# A linear molecule with two angles: broken algebra and monopole harmonics

## Premises and result

**The system.** Two nuclei with reduced mass $\mu$ lie at a fixed distance $r$ on an axis $\mathbf n$ with polar angles $\theta,\phi$. Nuclear spin is omitted, angular momenta are in units of $\hbar$, and $p_\theta=-i\partial_\theta$, $p_\phi=-i\partial_\phi$. A state $\Psi(\mathbf n)$ is a smooth function on the unit sphere whose values are electronic states; the measure is $\sin\theta\,d\theta\,d\phi$. The nuclei carry $\mathbf R=-i\,\mathbf n\times\nabla$, the electrons carry $\mathbf K=\mathbf L+\mathbf S$, and $\mathbf J=\mathbf R+\mathbf K$. The rotational energy is $B\mathbf R^2$, with $B=\hbar^2/2\mu r^2$.

**The frame.** Capitals $X,Y,Z$ label space-fixed axes. Rotations are active, with Euler angles $\phi,\theta,\chi$ in the $z$-$y$-$z$ convention. Two nuclei define no angle about their own axis, so $\chi$ is a matter of choice. The choice $\chi=0$ gives the frame $\mathbf e_x=\hat{\boldsymbol\theta}$, $\mathbf e_y=\hat{\boldsymbol\phi}$, $\mathbf e_z=\mathbf n$. A frame component $J_a$ means $\mathbf e_a\cdot\mathbf J$ with the unit vector on the left. The order matters because $\mathbf J$ differentiates $\mathbf e_a$.

**The channel.** Let $|\Omega\rangle$ be a normalised electronic state for the axis along $Z$, with $K_Z|\Omega\rangle=\Omega|\Omega\rangle$ and finite $\langle\mathbf K^2\rangle$. Its channel is the set of states

$$\Psi=f(\theta,\phi)\,U|\Omega\rangle,\qquad U=e^{-i\phi K_Z}e^{-i\theta K_Y}.\tag{1}$$

Without spin, $\Omega$ is the orbital projection $\Lambda$. With a spin projection $\Sigma$ it is $\Lambda+\Sigma$, which may be a half-integer.

**What "monopole" means.** A unit charge on the unit sphere, in a vector potential $\mathcal A_\theta\,d\theta+\mathcal A_\phi\,d\phi$, has the kinetic momenta $\Pi_\theta=p_\theta-\mathcal A_\theta$ and $\Pi_\phi=(p_\phi-\mathcal A_\phi)/\sin\theta$. Its kinetic operator is $(\sin\theta)^{-1}\Pi_\theta\sin\theta\,\Pi_\theta+\Pi_\phi^2$. Differentiation gives

$$[\Pi_\theta,\Pi_\phi]=i\mathcal B+i\cot\theta\,\Pi_\phi,\qquad \mathcal B=\frac{\partial_\theta\mathcal A_\phi-\partial_\phi\mathcal A_\theta}{\sin\theta}.\tag{2}$$

A monopole of strength $q$ is a constant outward field $\mathcal B=q$, with flux $4\pi q$.

**The result.** Acting on $f$, the frame components are

$$J_x=-\frac{p_\phi}{\sin\theta}+\Omega\cot\theta,\qquad J_y=p_\theta,\qquad J_z=\Omega,\tag{3}$$

and they obey

$$[J_x,J_y]=-i(J_z+\cot\theta\,J_x),\qquad [J_z,J_x]=[J_z,J_y]=0.\tag{4}$$

The rotational energy projected on the channel is $B\,(T+\langle K_X^2+K_Y^2\rangle)$, where the mean value in $|\Omega\rangle$ is a constant and

$$T=\mathbf J^2-\Omega^2=\frac{1}{\sin\theta}\,p_\theta\sin\theta\,p_\theta+\frac{(p_\phi-\Omega\cos\theta)^2}{\sin^2\theta}.\tag{5}$$

This is the kinetic operator for a monopole of strength $q=-\Omega$. Its eigenvalues and normalised eigenfunctions, the monopole harmonics, are

$$\lambda_J=J(J+1)-\Omega^2,\qquad f_{JM}=\sqrt{\frac{2J+1}{4\pi}}\;D^{J*}_{M\Omega}(\phi,\theta,0),\tag{6}$$

with $J=|\Omega|,|\Omega|+1,\dots$ and $M=-J,\dots,J$. Here $D^J=e^{-i\phi j_z}e^{-i\theta j_y}e^{-i\chi j_z}$ is built from the spin-$J$ matrices $j_a$ with Condon–Shortley phases, so that $D^J_{MM'}=e^{-iM\phi}d^J_{MM'}(\theta)e^{-iM'\chi}$ with real $d^J$.

## First route: transform the operators and solve the differential equation

**The derivatives also act on $U$.** An operator $O$ on $\Psi$ becomes $U^\dagger OU$ on $f|\Omega\rangle$. Because $U$ turns the space axes into the frame, it converts $\mathbf e_x\cdot\mathbf K$, $\mathbf e_y\cdot\mathbf K$, $\mathbf e_z\cdot\mathbf K$ into $K_X$, $K_Y$, $K_Z$. The unit vector along $Z$ is $\cos\theta\,\mathbf e_z-\sin\theta\,\mathbf e_x$, so $U^\dagger K_ZU=\cos\theta\,K_Z-\sin\theta\,K_X$. Differentiating the two exponentials in (1) then gives

$$U^\dagger p_\phi U=p_\phi-\cos\theta\,K_Z+\sin\theta\,K_X,\qquad U^\dagger p_\theta U=p_\theta-K_Y.\tag{7}$$

**Where $K_X$ and $K_Y$ go.** In the frame, $\mathbf R=-\mathbf e_x\,p_\phi/\sin\theta+\mathbf e_y\,p_\theta$, with no component along the axis. By (7) its two components become

$$-\frac{p_\phi}{\sin\theta}+\cot\theta\,K_Z-K_X\qquad\text{and}\qquad p_\theta-K_Y.$$

Adding the components of $\mathbf K$ cancels $K_X$ and $K_Y$ and supplies $J_z=K_Z$. The remaining electronic operator, $K_Z$, has the value $\Omega$ on the channel. This proves (3) and shows that $\mathbf J$ maps the channel into itself. The space-fixed component is $J_Z=\cos\theta\,J_z-\sin\theta\,J_x=p_\phi$.

**The commutator takes one derivative.** Since $J_x$ contains no $p_\theta$,

$$[J_x,J_y]=i\,\frac{\partial J_x}{\partial\theta}=i\,\frac{\cos\theta\,p_\phi-\Omega}{\sin^2\theta}.$$

From (3), $J_z+\cot\theta\,J_x=(\Omega-\cos\theta\,p_\phi)/\sin^2\theta$, and $J_z$ is a number. This proves (4). The coefficient $\cot\theta$ is not constant, so the three components do not span a Lie algebra: that is the sense in which the algebra is broken. The extra term survives at $\Omega=0$ and therefore belongs to the frame.

**Why $\mathbf J^2$ is not a sum of three squares.** Squaring $\mathbf J=\sum_a\mathbf e_aJ_a$ gives

$$\mathbf J^2=\sum_aJ_a^2+\sum_{a,b}\mathbf e_a\cdot[J_a,\mathbf e_b]\,J_b.$$

The terms with $a=z$ vanish. So do those with $a=y$, because no $\theta$ derivative of a frame vector has a component along $\mathbf e_y$. For $a=x$ the surviving term comes from $\partial_\phi\mathbf e_y=-\cos\theta\,\mathbf e_x-\sin\theta\,\mathbf e_z$. Hence

$$\mathbf J^2=J_x^2+J_y^2-i\cot\theta\,J_y+J_z^2.\tag{8}$$

As $p_\theta^2-i\cot\theta\,p_\theta=(\sin\theta)^{-1}p_\theta\sin\theta\,p_\theta$, this is (5). Integration by parts with the weight $\sin\theta$ gives $J_y^\dagger=J_y-i\cot\theta$. Thus $J_y$ is not symmetric, while $T=J_x^2+J_y^\dagger J_y$ is.

**Square first, then project.** The transformed nuclear operator is

$$U^\dagger\mathbf R^2U=(J_x-K_X)^2+\frac{1}{\sin\theta}(J_y-K_Y)\sin\theta\,(J_y-K_Y),$$

with $K_Z$ in place of $\Omega$ inside $J_x$. Terms linear in $K_X$ or $K_Y$ change $\Omega$ by one unit and have zero mean in $|\Omega\rangle$. What remains is $T+\langle K_X^2+K_Y^2\rangle$.

**The sign of the monopole.** Comparing (5) with the kinetic operator of a charge gives $\mathcal A_\theta=0$ and $\mathcal A_\phi=\Omega\cos\theta$. The definition in (2) then yields $\mathcal B=-\Omega$. For positive $\Omega$ the field points inward.

**The single-valued object is $\Psi$.** A full turn multiplies the electronic state by $(-1)^{2\Omega}$. In (1) the amplitude must compensate:

$$f(\theta,\phi+2\pi)=(-1)^{2\Omega}f(\theta,\phi).\tag{9}$$

For $f=e^{iM\phi}u(\theta)$ this makes $M-\Omega$ an integer. Moreover, $|f|$ is the norm of the electronic vector $\Psi(\mathbf n)$, so $u$ is bounded at both poles.

**Each pole has its own exponent.** Put $t=\sin^2(\theta/2)$ and define the non-negative integers $\alpha=|M-\Omega|$ and $\beta=|M+\Omega|$. The identity

$$\frac{(M-\Omega\cos\theta)^2}{\sin^2\theta}+\Omega^2=\frac{\alpha^2}{4t}+\frac{\beta^2}{4(1-t)}$$

turns $Tf=\lambda f$ into

$$-\frac{d}{dt}\left[t(1-t)\frac{du}{dt}\right]+\left[\frac{\alpha^2}{4t}+\frac{\beta^2}{4(1-t)}\right]u=(\lambda+\Omega^2)\,u.\tag{10}$$

Near $t=0$ the solutions behave as $t^{\pm\alpha/2}$, or as a constant and a logarithm if $\alpha=0$. Near $t=1$ the same holds with $1-t$ and $\beta$. Extract the bounded powers by writing $u=t^{\alpha/2}(1-t)^{\beta/2}w$, and set $J_0=(\alpha+\beta)/2=\max(|M|,|\Omega|)$. Then

$$t(1-t)w''+[\alpha+1-(\alpha+\beta+2)t]\,w'+[\lambda+\Omega^2-J_0(J_0+1)]\,w=0.$$

**Why the series must stop.** The solution $w=\sum_mc_mt^m$, regular at $t=0$, has

$$\frac{c_{m+1}}{c_m}=\frac{(m+J_0)(m+J_0+1)-\lambda-\Omega^2}{(m+1)(m+\alpha+1)}.$$

If no numerator vanishes, the ratio is $1+(\beta-1)/m+O(m^{-2})$, and Gauss's ratio criterion gives $c_m\propto m^{\beta-1}$ at large $m$. Then $w$ diverges at $t=1$ as $(1-t)^{-\beta}$, or logarithmically for $\beta=0$, and $u$ is unbounded. The series must therefore end at some degree $k$. With $J=J_0+k$ this condition reads $\lambda=J(J+1)-\Omega^2$, and $J\ge J_0$ contains both $J\ge|\Omega|$ and $J\ge|M|$.

**Recognising the solutions.** The polynomial $w$ is proportional to the Jacobi polynomial $P_k^{(\alpha,\beta)}(\cos\theta)$. The Jacobi form of Wigner's function is

$$d^J_{M\Omega}=\pm\sqrt{\frac{k!\,(k+\alpha+\beta)!}{(k+\alpha)!\,(k+\beta)!}}\;\sin^\alpha\frac\theta2\,\cos^\beta\frac\theta2\;P_k^{(\alpha,\beta)}(\cos\theta),$$

with the sign $(-1)^{M-\Omega}$ for $M>\Omega$ and plus otherwise. So $f\propto e^{iM\phi}d^J_{M\Omega}=D^{J*}_{M\Omega}(\phi,\theta,0)$. The Jacobi norm gives $\int_0^\pi(d^J_{M\Omega})^2\sin\theta\,d\theta=2/(2J+1)$, which fixes the factor in (6). The Jacobi polynomials are complete for each $M$, so no eigenfunction is missing.

## Second route: lift to the rotation group and restrict

**Keep all frames at once.** Let $\xi_a=-i\sigma_a/2$, with the Pauli matrices $\sigma_a$, and write an element of SU(2) as $g=e^{\phi\xi_z}e^{\theta\xi_y}e^{\chi\xi_z}$. It turns the $Z$ axis into $\mathbf n$ and acts on the electrons through a unitary operator $\mathcal U(g)$. Define a function $F$ on the group by $\Psi(\mathbf n)=F(g)\,\mathcal U(g)|\Omega\rangle$. The left side does not depend on $\chi$, while $\mathcal U(g)|\Omega\rangle$ carries the factor $e^{-i\Omega\chi}$. Therefore

$$F(g\,e^{\gamma\xi_z})=e^{i\Omega\gamma}F(g)\tag{11}$$

for every angle $\gamma$. Conversely, each smooth $F$ with this property defines a state of the channel. The amplitude $f$ is its restriction to $\chi=0$, written $f=[F]_0$.

**Space components act from the left, frame components from the right.** A rotation $h$ of the whole molecule sends $\Psi(\mathbf n)$ to $\mathcal U(h)\Psi(h^{-1}\mathbf n)$, and hence $F(g)$ to $F(h^{-1}g)$. This preserves (11). A rotation about the moving axis $a$, applied after $g$, equals $g\,e^{\epsilon\xi_a}$. The components of $\mathbf J$ along the three-angle frame are thus

$$\hat J_aF(g)=-i\,\frac{d}{d\epsilon}F(g\,e^{\epsilon\xi_a})\Big|_{\epsilon=0},$$

and (11) says $\hat J_zF=\Omega F$.

**The complex conjugate reverses the sign of the algebra.** By the Peter–Weyl theorem, the functions $D^{J*}_{MM'}(g)$ with $J=0,\tfrac12,1,\dots$ form a complete orthogonal set on SU(2), with mean square $1/(2J+1)$. From $D^J(g\,e^{\epsilon\xi_a})=D^J(g)\,e^{-i\epsilon j_a}$ it follows that

$$\hat J_aD^{J*}=(D^Jj_a)^*,\qquad \hat J_a\hat J_bD^{J*}=(D^Jj_aj_b)^*.\tag{12}$$

Conjugation changes the $i$ of $[j_x,j_y]=ij_z$ into $-i$. Hence $[\hat J_x,\hat J_y]=-i\hat J_z$, with its cyclic partners. On the group the algebra closes.

**The spectrum is a choice of column.** By (12), $\hat J_z$ has the value $M'$ on $D^{J*}_{MM'}$, and $\sum_a\hat J_a^2$ has the value $J(J+1)$. Under $g\to h^{-1}g$ the entries of one column transform among themselves as the states $|JM\rangle$, so $\mathbf J^2$ also has the value $J(J+1)$ and equals $\sum_a\hat J_a^2$. Condition (11) selects the column $M'=\Omega$. That column exists if and only if $J-|\Omega|$ is a non-negative integer. On it,

$$T=\mathbf J^2-\Omega^2=\hat J_x^2+\hat J_y^2$$

has the value $J(J+1)-\Omega^2$. Since $|F|$ does not depend on $\chi$, its mean square over the group equals that over the sphere, whose area is $4\pi$. Restriction to $\chi=0$ gives (6), with its normalisation and completeness.

**Moving within the slice $\chi=0$.** For $s=e^{\phi\xi_z}e^{\theta\xi_y}$, multiplication of the two-by-two matrices gives $s^{-1}\partial_\theta s=\xi_y$ and $s^{-1}\partial_\phi s=\cos\theta\,\xi_z-\sin\theta\,\xi_x$. By the chain rule, any smooth function $G$ on the group obeys

$$[\hat J_yG]_0=p_\theta[G]_0,\qquad [\hat J_xG]_0=-\frac{p_\phi[G]_0}{\sin\theta}+\cot\theta\,[\hat J_zG]_0.\tag{13}$$

For $G=F$ these are the operators (3). The last term shows that a rotation by a small angle $\epsilon$ about $\mathbf e_x$ leaves the slice, changing $\chi$ by $\epsilon\cot\theta$ to first order.

**Restricting a product differs from multiplying the restrictions.** The functions $\hat J_xF$ and $\hat J_yF$ need not obey (11). The closed algebra gives instead

$$\hat J_z\hat J_yF=\Omega\hat J_yF+i\hat J_xF,\qquad \hat J_z\hat J_xF=\Omega\hat J_xF-i\hat J_yF.$$

Inserting $G=\hat J_yF$ and $G=\hat J_xF$ into (13) yields

$$[\hat J_x\hat J_yF]_0=J_xJ_yf+i\cot\theta\,J_xf,\qquad [\hat J_y\hat J_xF]_0=J_yJ_xf,$$

$$[\hat J_x^2F]_0=J_x^2f-i\cot\theta\,J_yf,\qquad [\hat J_y^2F]_0=J_y^2f.$$

The difference of the first pair must be $-i\Omega f$, which proves (4). The sum of the second pair is $Tf$, which proves (5). The extra term in the commutator and the first-order term in $T$ thus have one source: the number $\Omega$ has replaced the operator $\hat J_z$, which fails to commute with $\hat J_x$ and $\hat J_y$.

**The energy follows from $\mathbf R=\mathbf J-\mathbf K$.** Resolving $\mathbf K\cdot\mathbf J$ along the frame gives

$$\mathbf R^2=\mathbf J^2+\mathbf K^2-2(K_XJ_x+K_YJ_y+K_ZJ_z).\tag{14}$$

In $|\Omega\rangle$ the means of $K_X$ and $K_Y$ vanish. The projection is $\mathbf J^2+\langle\mathbf K^2\rangle-2\Omega^2=T+\langle K_X^2+K_Y^2\rangle$.

**The field can be read from the commutator.** The operators $\Pi_\theta=J_y$ and $\Pi_\phi=-J_x$ have the form of kinetic momenta, and (4) becomes $[\Pi_\theta,\Pi_\phi]=-i\Omega+i\cot\theta\,\Pi_\phi$. Comparison with (2) gives $\mathcal B=-\Omega$. Of the two terms in (4), $J_z$ is the field and $\cot\theta\,J_x$ is the turning of the frame.

**Choosing $\chi$ is choosing a gauge.** At the north pole $s$ still depends on $\phi$, and likewise at the south pole. The slice $\chi=-\phi$ removes this dependence in the north, and $\chi=\phi$ removes it in the south. By (11) their amplitudes are $f_N=e^{-i\Omega\phi}f$ and $f_S=e^{i\Omega\phi}f$, with potentials $\mathcal A^N_\phi=\Omega(\cos\theta-1)$ and $\mathcal A^S_\phi=\Omega(\cos\theta+1)$. Each potential vanishes at its own pole. Stokes's theorem on the two hemispheres gives the flux

$$\int_0^{2\pi}(\mathcal A^N_\phi-\mathcal A^S_\phi)\,d\phi=-4\pi\Omega.$$

The transition factor $f_S/f_N=e^{2i\Omega\phi}$ is single-valued because $2\Omega$ is an integer. This is Dirac's quantisation condition, and half-integer $\Omega$ satisfies it.

## What each route assumes

**Shared premises.** Both routes take a fixed bond length, no nuclear spin, no external field and one electronic state carried rigidly with the axis. Equations (3) to (6) follow on the channel without further approximation, because $\mathbf J$ maps it into itself. Reading $B\lambda_J$ as a rotational energy, up to a constant, needs one more premise: the parts of (14) that lead out of the channel are dropped.

**The first route.** It works in coordinates that fail at the poles, so it needs two conditions from $\Psi$: the sign rule (9) and boundedness. It uses the series theory of (10) and the completeness and norm of the Jacobi polynomials. The Jacobi form of $d^J$ serves to name solutions already found. The bound $J\ge|\Omega|$ comes from the exponents at the poles.

**The second route.** It needs a unitary action of SU(2) on the electronic states, the spin matrices and the Peter–Weyl theorem. It imposes no boundary condition, since the group has no boundary. The bound $J\ge|\Omega|$ comes from the range of a matrix index. The group must be SU(2) for half-integer $\Omega$: at $\gamma=2\pi$, (11) gives $F(-g)=-F(g)$, which no nonzero function on SO(3) satisfies.

## Half-integer $\Omega$: a model of NO in X $^2\Pi_{1/2}$

**Which projection sets the strength.** Take product states $|\Lambda\rangle|\Sigma\rangle$ with $S=\tfrac12$. The channel $\Lambda=1$, $\Sigma=-\tfrac12$ has $\Omega=\tfrac12$, so $q=-\tfrac12$ and $\lambda_J=J(J+1)-\tfrac14$. The mirror channel $\Lambda=-1$, $\Sigma=\tfrac12$ has the opposite field and the same spectrum. Equation (14) has no matrix element between the two: $\mathbf K^2$ conserves $\Omega$, and $K_X$, $K_Y$ cannot change $\Lambda$ by two units.

**The two lowest harmonics of the channel are not isotropic.** For $\Omega=J=\tfrac12$, (6) gives $\lambda_J=\tfrac12$ and

$$f_{1/2,\,1/2}=\frac{e^{i\phi/2}\cos(\theta/2)}{\sqrt{2\pi}},\qquad f_{1/2,\,-1/2}=\frac{e^{-i\phi/2}\sin(\theta/2)}{\sqrt{2\pi}}.$$

Both change sign after a full turn, as (9) demands. Their densities are $(1\pm\cos\theta)/4\pi$, so $\langle\cos\theta\rangle=\pm\tfrac13$ within this channel.

**What the dropped coupling does.** Add the channel $\Omega=\tfrac32$ with the same orbital state, and assume a spin–orbit energy $A\Lambda\Sigma$. The part of (14) that raises $\Sigma$ at fixed $\Lambda$ is $-(S_X+iS_Y)(J_x-iJ_y)$. By (12), $J_x-iJ_y$ turns the harmonic with $\Omega=\tfrac12$ into $\kappa$ times that with $\Omega=\tfrac32$, where $\kappa^2=J(J+1)-\tfrac34$. Both channels have $\langle S_X^2+S_Y^2\rangle=\tfrac12$. Omitting the common constant $B\langle L_X^2+L_Y^2\rangle$, the energy matrix for $J\ge\tfrac32$ is

$$\begin{pmatrix}-\tfrac A2+B\left[J(J+1)+\tfrac14\right]&-B\kappa\\-B\kappa&\tfrac A2+B\left[J(J+1)-\tfrac74\right]\end{pmatrix}.$$

At $A=0$ its eigenvalues are $B[N(N+1)-1]$ with $N=J\pm\tfrac12$. This is the spectrum (6) with $\Lambda=1$ in place of $\Omega$: an uncoupled spin does not contribute to the monopole. For $A>2B$ the $\Omega=\tfrac12$ level is shifted by

$$\delta_J=\frac{A-2B}{2}-\sqrt{\frac{(A-2B)^2}{4}+B^2\kappa^2},\qquad |\delta_J|\le\frac{B^2\kappa^2}{A-2B}.$$

The level $J=\tfrac12$ has no partner and stays in place. Since $B\kappa^2=B(\lambda_J-\lambda_{1/2})$, each shift is at most the fraction $B/(A-2B)$ of the level's unshifted height above the lowest one.

**Numbers for the model.** Take masses of 14 amu and 16 amu, an assumed bond length of 0.115 nm and an assumed $A/hc$ of 120 cm$^{-1}$. Then $B/hc$ is 1.71 cm$^{-1}$, and the model has these levels:

| $J$ | $\lambda_J$ | $B\lambda_J/hc$ (cm$^{-1}$) | $\delta_J/hc$ (cm$^{-1}$) |
|---|---|---|---|
| 1/2 | 0.500 | 0.854 | 0 |
| 3/2 | 3.50 | 5.98 | −0.0749 |
| 5/2 | 8.50 | 14.5 | −0.200 |
| 7/2 | 15.5 | 26.5 | −0.374 |

In this two-channel model the monopole spectrum gives the height of every $\Omega=\tfrac12$ level above the lowest one to within 1.5 % of the monopole value.

The relative shift $|\delta_J|/(B\kappa^2)$, the fraction by which a level's height above the lowest one falls short of the monopole value, is plotted against $A/B$ for $J=\tfrac32$, $\tfrac52$ and $\tfrac72$. All three curves lie below the bound $B/(A-2B)$ and approach it for $A-2B\gg2B\kappa$, where the fraction hardly depends on $J$. The NO model, marked at $A/B=70$, lies in this regime for all three levels.

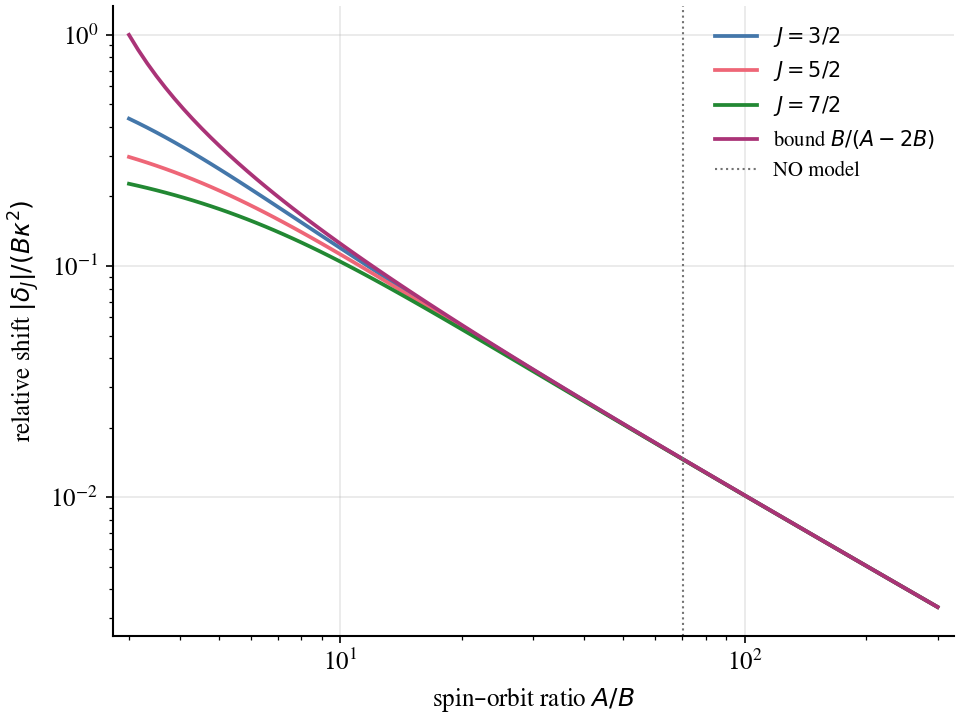

